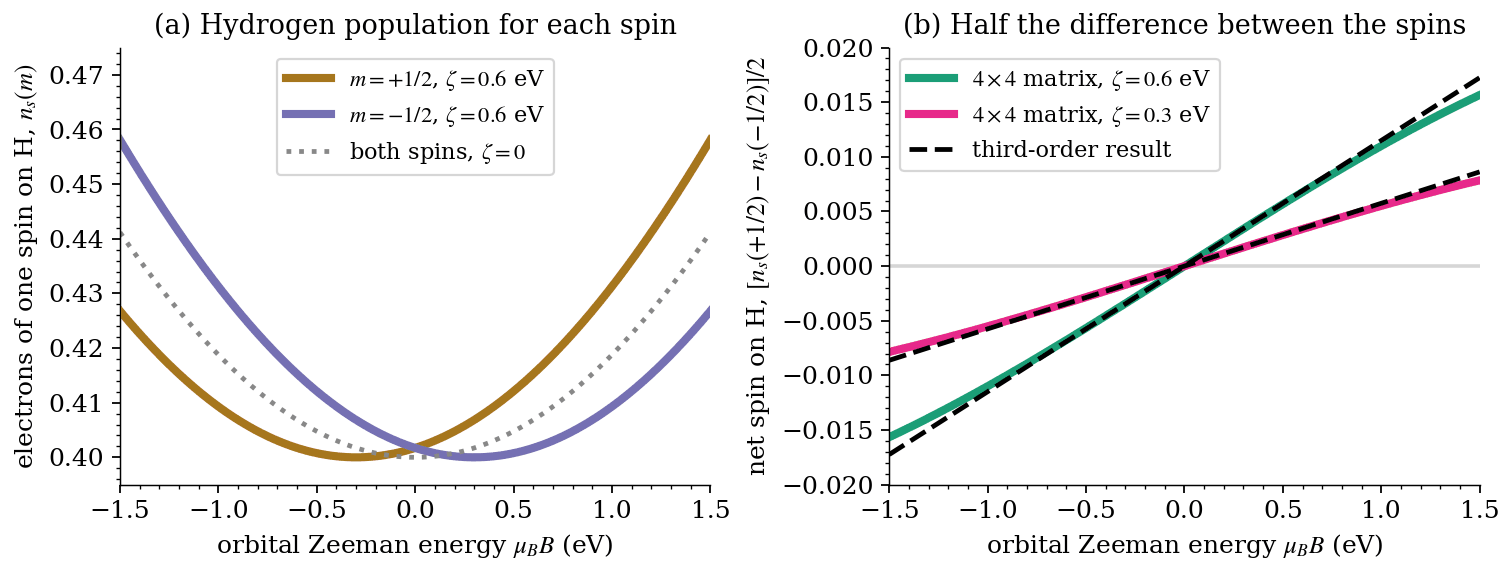

**Nayeli:** This is a model of HI with independent electrons in four orbitals, and the field $B$ lies across the bond. On the right of panel (a), olive climbs faster than blue. So spin-orbit coupling makes one spin more responsive to the field.

**Tevita:** I'd say both respond identically, but to different fields.

**Nayeli:** How could the figure tell those apart?

**Tevita:** By the bottoms of the curves. If only the responsiveness differed, both would bottom out at $B=0$. Find olive's minimum and compare its distance from zero with the coupling constant $\zeta$.

**Nayeli:** Half of $\zeta$, to the left. Blue's is the same distance to the right, and both are as deep as the dotted curve. So it's one curve, slid sideways?

**Tevita:** Yes. An electron of spin $m=\pm\tfrac12$ feels $x+m\zeta$, where $x=\mu_BB$. At olive's minimum, the applied field cancels the spin-orbit one. Away from it, the total field mixes iodine $\pi$ character into the empty orbital, and the filled orbitals gain hydrogen character.

**Nayeli:** Near the bottom that gain is quadratic, $k(x+m\zeta)^2$. Expanding gives $kx^2$, which is the dotted curve, plus $k\zeta^2/4$, plus a cross term $2km\zeta x$.

**Tevita:** The middle piece is visible too: olive and blue cross slightly above the dotted minimum. Spin-orbit coupling alone moves charge to hydrogen, equally for both spins.

**Nayeli:** So only the cross term survives in half the difference, and the net spin is $k\zeta x$. The dotted curve rises by about 0.019 at $x=1$ eV, so $k\approx0.019\ \text{eV}^{-2}$. For $\zeta=0.6$ eV, I predict $0.019\times0.6\times1\approx0.011$.

**Tevita:** Check teal in panel (b) at 1 eV.

**Nayeli:** It fits. And magenta has half the slope because the curves slid half as far. Olive and blue are mirror images about $B=0$, so reversing the field reverses the net spin.

**Tevita:** That straight line through zero is what matters in the laboratory: 1 eV here means about 17,000 tesla.